Question: How much of the electrical energy put into a piezo stack can reach the load?

I want to drive a micromechanical switch with a small PZT-type stack, and I'm sizing the spring that it pushes against. I treat the stack as a linear model element with these data:

• longitudinal coupling factor k = k33 = 0.7 (assumed)
• compliance at constant field s = 2 × 10⁻¹¹ m²/N (assumed)
• relative permittivity at constant stress ε_r = 2000 (assumed)
• n = 50 active layers, each t = 20 µm thick
• square cross-section with sides of 1 mm
• drive voltage raised slowly from 0 to V = 40 V

The spring is relaxed at zero voltage. Which spring stiffness gives the largest ratio of mechanical work out to electrical energy in during the rise, and what is that ratio? What are the stroke, the force and the energies? And does the answer change if the load is a constant force instead of a spring?

Answer:

The largest ratio is

λ_max = (1/k − √(1/k² − 1))² = 0.167

and it needs a spring that is stiffer than the stack by the factor 1/√(1 − k²) = 1.40. The derivation follows.

1. From the material to the stack

Take stress T and strain S along the stack axis, with tension and extension positive. The linear relations for field E and electric displacement D are

S = s·T + d·E
D = d·T + ε·E

with ε = ε_r·ε₀ and k² = d²/(s·ε). S and D are counted from the unloaded element at zero voltage. I assume uniform fields, free side faces, electrodes of zero thickness, and no hysteresis or leakage.

The layers are in series mechanically and in parallel electrically, and each is driven along its own polarisation, so E = V/t. Let F be the compressive force, so that T = −F/A. The stroke is x = n·t·S and the charge is Q = n·A·D:

x = g·V − F/K_E
Q = C·V − g·F

The three constants, with their values, are

g = n·d = 20.8 nm/V, using d = k·√(s·ε) = 417 pm/V
K_E = A/(s·n·t) = 50 N/µm (stiffness at fixed voltage)
C = n·ε·A/t = 44.3 nF (capacitance at fixed force)

They contain the coupling factor as k² = g²·K_E/C. The units are (m/V)²·(N/m)/(C/V) = N·m/(V·C) = J/J, so k is a pure number.

2. Work out and energy in

A spring of stiffness K_L gives F = K_L·x. Write κ = K_L/K_E. Then

x = g·V/(1 + κ)
F = K_E·g·V·κ/(1 + κ)

F, x and Q all rise in proportion to V. The integrals ∫F dx and ∫V dQ therefore each give a factor ½:

W_out = ½·F·x = ½·C·V² · k²·κ/(1 + κ)²
W_in = ½·V·Q = ½·C·V² · [1 − k²·κ/(1 + κ)]

Divide the first by the second and collect the terms in κ:

λ = W_out/W_in = k² / [1/κ + (1 − k²)·κ + 2 − k²]

The voltage has dropped out. What remains to choose is κ.

3. The best spring

Set a = 1 − k², which is positive for 0 < k < 1. The part of the denominator that depends on κ is

1/κ + a·κ = (1/√κ − √(a·κ))² + 2·√a

Its smallest value is 2·√a, reached when the square vanishes, at κ = 1/√a. The whole denominator is then 1 + a + 2·√a = (1 + √a)², so

λ_max = k²/(1 + √(1 − k²))²

Since k² = (1 − √a)·(1 + √a), this equals (1 − √a)²/k², which is the form quoted at the top:

λ_max = (1/k − √(1/k² − 1))²

As k → 0 the factor (1 + √a)² tends to 4, and λ_max tends to k²/4. For 0 < k < 1 that factor is below 4, so k²/4 underestimates the maximum. Here k²/4 = 0.122, against λ_max = 0.167.

4. Numbers for your stack

Spring stiffness: K_L = K_E/√(1 − k²) = 70.0 N/µm
Stroke: x = g·V/(1 + κ) = 347 nm
Force: F = K_L·x = 24.3 N
Charge: Q = C·V − g·F = 1.26 µC

Work out: W_out = ½·F·x = 4.22 µJ
Energy in: W_in = ½·V·Q = 25.3 µJ
Ratio: W_out/W_in = 0.167

The difference, W_in − W_out = 21.1 µJ, is stored in the stack at the end of the rise. It isn't heat, because the model has no losses. So λ is an energy transmission ratio for the rise, and 1 − λ is not a loss fraction.

5. If you want the most work instead

At fixed voltage, W_out is proportional to κ/(1 + κ)². This is largest at κ = 1, because (1 + κ)² − 4κ = (1 − κ)² ≥ 0. A spring as stiff as the stack, K_L = K_E, therefore gives

W_out = k²·C·V²/8 = 4.34 µJ
λ = 0.162

That is more work than in section 4, but a smaller share of the electrical energy supplied. Choose κ = 1 if the voltage is your limit, and κ = 1/√(1 − k²) if the energy drawn during the rise is your limit.

The ratio λ peaks at a stiffer spring than the work W_out does, and both maxima are broad. The curves show λ and W_out/(½·C·V²) against κ = K_L/K_E, with k = 0.7 and the final voltage V held fixed. The vertical lines mark the two best choices, κ = 1 for the work and κ = 1/√(1 − k²) for the ratio.

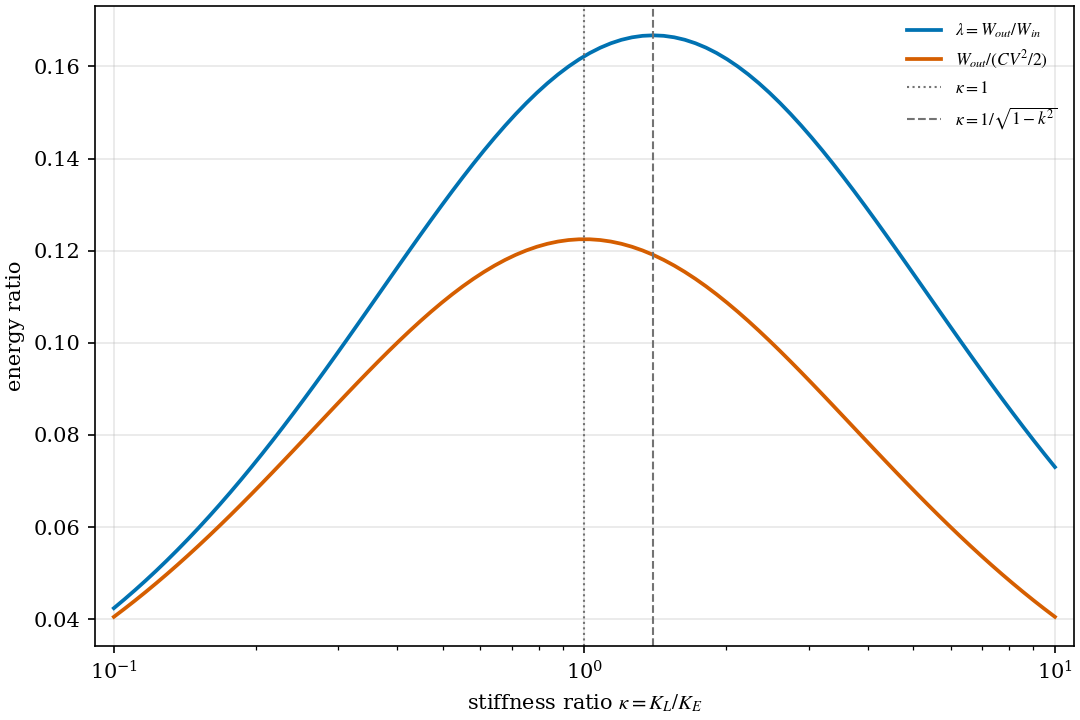

6. Constant force instead of a spring

Here the starting state decides the answer.

Case A: force and voltage are switched on together. The stack starts at x = 0 and Q = 0, then a constant force F and a constant voltage V act until damping and circuit resistance have brought it to rest. The load receives F·x and the source supplies V·Q. Both are twice the spring values for the same end state, so their ratio is unchanged. As F runs from 0 to the blocking force K_E·g·V, the quantity F/(K_E·x) runs through all positive values, just as κ did. The maximum is again λ_max, at F = 24.3 N for your stack.

Case B: the force is already there. Suppose that a dead load F has compressed the stack at V = 0, and that the voltage then rises slowly. The additional stroke is g·V and the additional charge is C·V, so

work out = F·g·V
energy in = ½·C·V²
ratio = 2·F·g/(C·V)

This ratio grows in proportion to F. With F equal to the blocking force it is 2·k² = 0.980, which is larger than λ_max. There is no contradiction: λ_max was derived for a stack that starts without stress or charge, whereas here the stack is already loaded when the voltage starts to rise.

So λ_max holds for a linear stack that starts without stress or charge, and either works slowly against an initially relaxed spring or has a constant force and a constant voltage applied together.